\section*{Closed stress--strain curve of the Anand solder model}

\section{Premises and conventions}

A solder joint is loaded in uniaxial tension. The true stress is $\sigma>0$, the logarithmic plastic strain is $e$, and $e=0$ marks the start of plastic flow. Two quantities are held constant during loading: the absolute temperature $T$ and the plastic strain rate $\dot e>0$. The Anand model describes the state of the metal by one internal variable $s$, the deformation resistance, which has the unit of stress. It rests on a flow rule and a hardening law.

The flow rule gives the plastic strain rate that a stress $\sigma$ produces at resistance $s$:
\begin{equation}
\dot e = A\,\exp\left(-\frac{\theta}{T}\right)\left[\sinh\left(\frac{\xi\sigma}{s}\right)\right]^{1/m}.
\label{flow}
\end{equation}
Here $A$ is a rate, $\theta=Q/R$ is the molar activation energy divided by the gas constant, and $\xi$ and $m$ are pure numbers. All four are positive.

The hardening law gives the growth of $s$ with plastic strain while $s$ lies below its saturation value $s^*$:
\begin{equation}
\frac{ds}{de}=h_0\left(1-\frac{s}{s^*}\right)^a .
\label{hard}
\end{equation}
The hardening constant $h_0>0$ has the unit of stress, and the exponent satisfies $a>1$. The saturation value depends on temperature and rate through
\begin{equation}
s^*=\hat s\,Z^n,\qquad Z=\frac{\dot e}{A}\exp\left(\frac{\theta}{T}\right),
\label{sat}
\end{equation}
with $\hat s>0$ and $n>0$. The initial resistance is $s(0)=s_0$, with $0<s_0<s^*$. The parameters $A,\theta,\xi,m,n,\hat s,h_0,a$ do not change during the loading.

The strain $e$ is the plastic part. If the elastic part is $\sigma/E$ with a constant Young's modulus $E$, the total strain is
\begin{equation}
\varepsilon=e+\frac{\sigma(e)}{E},\qquad
\dot\varepsilon=\dot e\left(1+\frac{1}{E}\frac{d\sigma}{de}\right).
\label{total}
\end{equation}
The first relation converts the curve $\sigma(e)$ into a curve against total strain, with $e$ as the parameter. The second shows that the total strain rate exceeds $\dot e$ as long as the stress rises with strain. The derivation below holds $\dot e$ constant, not $\dot\varepsilon$.

\section{From resistance to stress}

The first step is to solve the flow rule for the stress. Multiplying (\ref{flow}) by $\exp(\theta/T)/A$ puts $Z$ on the left:
\begin{equation}
Z=\left[\sinh\left(\frac{\xi\sigma}{s}\right)\right]^{1/m}.
\end{equation}
Both sides are positive, so both may be raised to the power $m$. The hyperbolic sine is strictly increasing and therefore has a unique inverse. This gives
\begin{equation}
\sigma=c\,s,\qquad c=\frac{1}{\xi}\,\mathrm{arsinh}\left(Z^m\right).
\label{c}
\end{equation}
Since $T$ and $\dot e$ are constant, $Z$ is constant, and so are $c$ and $s^*$. Stress and resistance are then proportional throughout the loading.

Two stresses follow at once. At $e=0$ the resistance is $s_0$, so the prescribed plastic rate requires the stress
\begin{equation}
\sigma_0=c\,s_0 .
\end{equation}
The plastic curve therefore starts at a finite stress. The stress that belongs to the saturated resistance is
\begin{equation}
\sigma^*=c\,s^*=\frac{\hat s}{\xi}\,Z^n\,\mathrm{arsinh}\left(Z^m\right).
\label{sigstar}
\end{equation}
Because $m$ and $n$ are positive, $\sigma^*$ increases with $Z$. By (\ref{sat}), $Z$ increases with the strain rate and decreases with temperature, so faster loading raises the saturation stress and heating lowers it.

Next, the hardening law is written for the stress. With $c$ constant, $d\sigma/de=c\,ds/de$. The ratio $s/s^*$ equals $\sigma/\sigma^*$, because the factor $c$ cancels. Equation (\ref{hard}) becomes
\begin{equation}
\frac{d\sigma}{de}=c\,h_0\left(1-\frac{\sigma}{\sigma^*}\right)^a,\qquad \sigma(0)=\sigma_0 .
\label{ode}
\end{equation}
The factor $c$ in front of $h_0$ comes from the change of variable from $s$ to $\sigma$.

\section{Integration}

The right side of (\ref{ode}) depends on the distance to saturation. Let this distance be the stress gap
\begin{equation}
u=\sigma^*-\sigma,\qquad u_0=\sigma^*-c\,s_0>0 .
\end{equation}
The initial gap is positive because $s_0<s^*$. Since $\sigma^*$ is constant, $du/de=-d\sigma/de$. Moreover, $1-\sigma/\sigma^*=u/\sigma^*$. Hence
\begin{equation}
\frac{du}{de}=-k\,u^a,\qquad k=c\,h_0\,(\sigma^*)^{-a}.
\label{gap}
\end{equation}

While $u>0$, the power $u^{1-a}$ can be differentiated by the chain rule:
\begin{equation}
\frac{d}{de}\,u^{1-a}=(1-a)\,u^{-a}\,\frac{du}{de}
=(1-a)\,u^{-a}\left(-k\,u^a\right)=(a-1)\,k .
\end{equation}
The powers of $u$ cancel and the right side is a constant. Integration from $0$ to $e$ gives
\begin{equation}
u^{1-a}=u_0^{1-a}+(a-1)\,k\,e .
\label{linear}
\end{equation}
In this variable the hardening curve is a straight line.

It remains to show that $u$ stays positive, since the chain rule was used under that condition. Suppose $u$ first reached zero at some finite strain $e_1$. For $e<e_1$, equation (\ref{linear}) would hold, and its right side would tend to a finite value as $e\to e_1$. Its left side would grow without bound, because $u\to0$ and the exponent $1-a$ is negative. This is a contradiction. The gap is therefore positive at every finite strain, and (\ref{linear}) holds for all $e\ge0$.

Both sides of (\ref{linear}) are positive and may be raised to the power $1/(1-a)$. With $\sigma=\sigma^*-u$ and the definitions of $u_0$ and $k$, the closed stress--strain curve is
\begin{equation}
\sigma(e)=\sigma^*-\left[(\sigma^*-c\,s_0)^{1-a}+(a-1)\,c\,h_0\,(\sigma^*)^{-a}\,e\right]^{1/(1-a)} .
\label{result}
\end{equation}
Its premises are constant $T$, constant $\dot e$, $a>1$ and $s_0<s^*$.

Three properties confirm the form.

\begin{itemize}
\item Units: both terms in the bracket have the unit of stress to the power $1-a$. The outer exponent turns this into a stress.
\item Start: at $e=0$ the bracket is $u_0^{1-a}$, its power is $u_0$, and $\sigma(0)=\sigma^*-u_0=c\,s_0$.
\item End: as $e\to\infty$ the bracket grows without bound. The exponent $1/(1-a)$ is negative, so the gap tends to zero and $\sigma\to\sigma^*$.
\end{itemize}

The curve rises at every strain, because $d\sigma/de=k\,u^a>0$. Its slope falls at every strain, because
\begin{equation}
\frac{d^2\sigma}{de^2}=a\,k\,u^{a-1}\frac{du}{de}=-a\,k^2u^{2a-1}<0 .
\end{equation}

\section{The strain scale}

The result is easier to read when strain is measured on its own scale. Taking $u_0^{1-a}$ out of the bracket gives
\begin{equation}
\frac{\sigma^*-\sigma}{\sigma^*-\sigma_0}=\left[1+(a-1)\frac{e}{e_c}\right]^{-1/(a-1)},\qquad
e_c=\frac{u_0^{1-a}}{k}.
\label{scaled}
\end{equation}
The characteristic strain $e_c$ has a geometric meaning. The initial slope is $k\,u_0^a$, so $u_0$ divided by the initial slope equals $u_0^{1-a}/k=e_c$. The tangent drawn at $e=0$ therefore meets the level $\sigma^*$ at $e=e_c$.

Inserting $k=c\,h_0(\sigma^*)^{-a}$ and $u_0=\sigma^*(1-s_0/s^*)$ gives
\begin{equation}
e_c=\frac{\sigma^*}{c\,h_0}\left(1-\frac{s_0}{s^*}\right)^{1-a}
=\frac{s^*}{h_0}\left(1-\frac{s_0}{s^*}\right)^{1-a}.
\label{ec}
\end{equation}
The factor $c$ has dropped out. For given $s_0$, $s^*$, $h_0$ and $a$, a change in $c$ stretches the stress axis and leaves the strain axis as it is.

The strain needed to close a fraction $f$ of the initial gap, with $0\le f<1$, follows by setting the left side of (\ref{scaled}) to $1-f$. Raising to the power $-(a-1)$ and solving for the strain gives
\begin{equation}
e_f=e_c\,\frac{(1-f)^{-(a-1)}-1}{a-1}.
\label{ef}
\end{equation}

Two limits show how the exponent shapes the curve. At large strain the second term in the bracket of (\ref{result}) outgrows the first, which is constant. The ratio of the gap to
\begin{equation}
u_\infty(e)=\left[(a-1)\,k\,e\right]^{-1/(a-1)}
\end{equation}
then tends to one. This expression does not contain $s_0$, so the leading approach to saturation is independent of the initial resistance.

When $a\to1$ from above, with the other constants fixed, (\ref{ec}) gives $e_c\to s^*/h_0$. The logarithm of the right side of (\ref{scaled}) is $-\ln[1+(a-1)e/e_c]/(a-1)$. Since $\ln(1+x)/x\to1$ as $x\to0$, this logarithm tends to $-h_0e/s^*$, and
\begin{equation}
\sigma(e)\to\sigma^*-(\sigma^*-\sigma_0)\exp\left(-\frac{h_0\,e}{s^*}\right).
\end{equation}
The power-law approach to saturation thus becomes exponential.

\section{Reading the exponent from a curve}

Equation (\ref{gap}) also provides a way to extract $a$. Taking logarithms of $d\sigma/de=k\,u^a$ at two strains, labelled 1 and 2, and subtracting removes $k$:
\begin{equation}
a=\frac{\ln\left[(d\sigma/de)_1/(d\sigma/de)_2\right]}{\ln\left[(\sigma^*-\sigma_1)/(\sigma^*-\sigma_2)\right]} .
\end{equation}
For a curve that obeys the model and has a known saturation stress, a plot of the logarithm of the slope against the logarithm of the gap is a straight line of slope $a$. Once $a$ is known, the height of this line gives $k$, and $c\,h_0=k\,(\sigma^*)^a$ follows. The curve by itself thus yields the product $c\,h_0$. The flow rule, through (\ref{c}), is needed to separate the two factors.

\section{Plastic work}

The plastic work per unit volume up to strain $e$ is the area under the curve,
\begin{equation}
W=\int_0^e\sigma\,de'=\sigma^*e-\int_0^e u\,de' .
\end{equation}
The last integral is the deficit against a material that flows at $\sigma^*$ from the start. Equation (\ref{gap}) gives $de'=-u^{-a}du/k$, so the gap can serve as the variable of integration. For $a\neq2$,
\begin{equation}
\int_0^e u\,de'=\frac{1}{k}\int_{u(e)}^{u_0}v^{1-a}\,dv
=\frac{u_0^{2-a}-u(e)^{2-a}}{(2-a)\,k}.
\end{equation}
Replacing $1/k$ by $e_c\,u_0^{a-1}$, from the definition of $e_c$, gives
\begin{equation}
W=\sigma^*e-\frac{u_0\,e_c}{2-a}\left[1-\left(\frac{u(e)}{u_0}\right)^{2-a}\right].
\label{work}
\end{equation}
For $1<a<2$ the bracket tends to one at large strain, so the deficit tends to the finite value $u_0e_c/(2-a)$.

\section{Numerical illustration}

Consider a model solder representing eutectic SnPb at 100 $^\circ$C, which is $T=$ 373.15 K, loaded at a plastic strain rate of 0.0001 per second. Its Anand parameters are assumed round values, and the results below belong to this model:

\begin{center}
\begin{tabular}{lll}
Parameter & Assumed value & Unit\\
\hline
$A$ & 15 million & 1/s\\
$\theta=Q/R$ & 10800 & K\\
$\xi$ & 11 & --\\
$m$ & 0.3 & --\\
$n$ & 0.02 & --\\
$\hat s$ & 80 & MPa\\
$s_0$ & 55 & MPa\\
$h_0$ & 2500 & MPa\\
$a$ & 1.3 & --
\end{tabular}
\end{center}

\textbf{Step 1: constants of the loading.} Equation (\ref{sat}) gives $Z=$ 24.8 and $s^*=$ 85.3 MPa. This exceeds $s_0$, so the premise of the closed curve is met. Equation (\ref{c}) gives $c=$ 0.154.

\textbf{Step 2: end points of the curve.} The initial stress is $\sigma_0=c\,s_0=$ 8.45 MPa, and the saturation stress is $\sigma^*=c\,s^*=$ 13.1 MPa. The initial gap is $u_0=$ 4.66 MPa.

\textbf{Step 3: strain scale.} The initial slope is 100 MPa per unit strain. Dividing $u_0$ by it gives $e_c=$ 4.65 \%.

\textbf{Step 4: the curve.} Equation (\ref{result}) is evaluated with all stresses in MPa and with strain as a pure number. The resistance is $s=\sigma/c$, and the slope follows from (\ref{ode}):

\begin{center}
\begin{tabular}{cccc}
$e$ (\%) & $\sigma$ (MPa) & $s$ (MPa) & $d\sigma/de$ (MPa)\\
\hline
0 & 8.45 & 55 & 100\\
1 & 9.33 & 60.7 & 76.3\\
2 & 10.0 & 65.1 & 59.2\\
5 & 11.3 & 73.4 & 29.8\\
10 & 12.2 & 79.5 & 11.6
\end{tabular}
\end{center}

\textbf{Step 5: check against the hardening law.} Separating the variables in (\ref{hard}) and writing $x=s/s^*$ gives
\begin{equation}
e=\frac{s^*}{h_0}\int_{s_0/s^*}^{\sigma/\sigma^*}\frac{dx}{(1-x)^a}.
\end{equation}
Numerical integration up to the stress in the last row of the table returns $e=$ 10 \%, the strain of that row.

\textbf{Step 6: strain and work.} By (\ref{ef}), closing 90 \% of the initial gap takes a plastic strain of 15.4 \%. By (\ref{work}), the plastic work up to $e=$ 10 \% is 1.10 MJ/m$^3$, since 1 MPa equals 1 MJ/m$^3$. Dividing by the strain gives a mean flow stress of 11.0 MPa, which lies between $\sigma_0$ and the stress reached at the end of the loading.

The plastic strain $e$ is varied at the fixed temperature $T=$ 373.15 K and the fixed plastic strain rate of 0.0001 per second, and the stress is plotted for $a=$ 1.3 and for the exponential limit $a\to1$, with the other model parameters unchanged. Both curves start at $\sigma_0$ and rise toward $\sigma^*$. The curve for $a=$ 1.3 stays below the exponential one and approaches saturation more slowly.

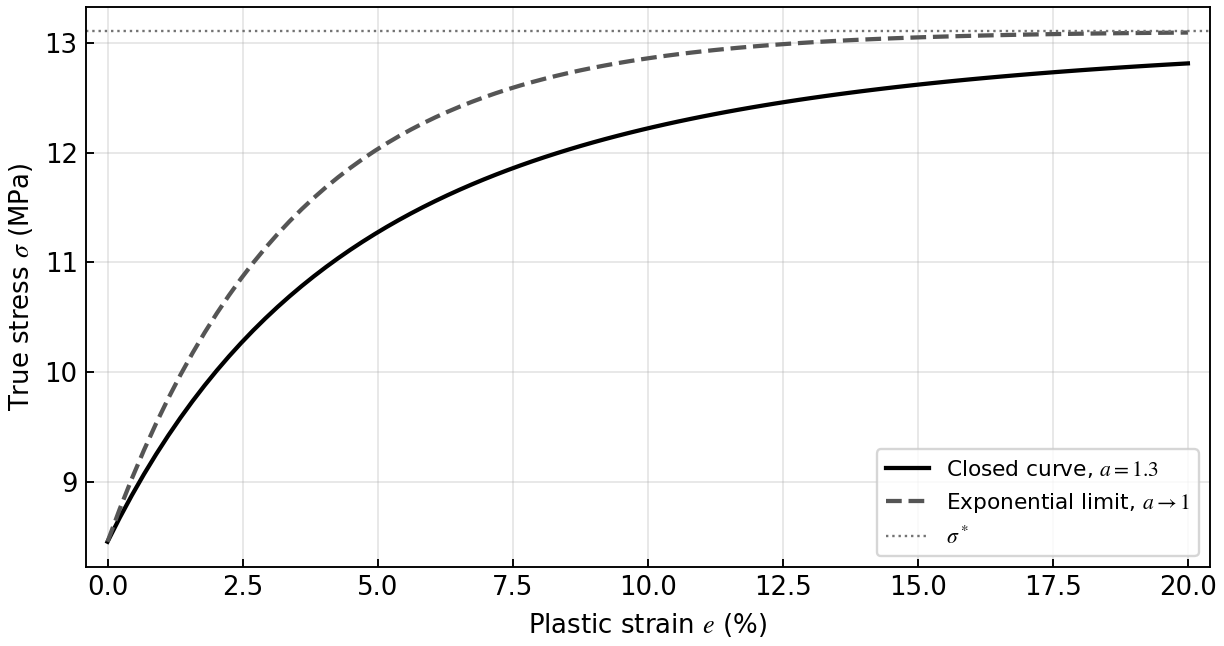

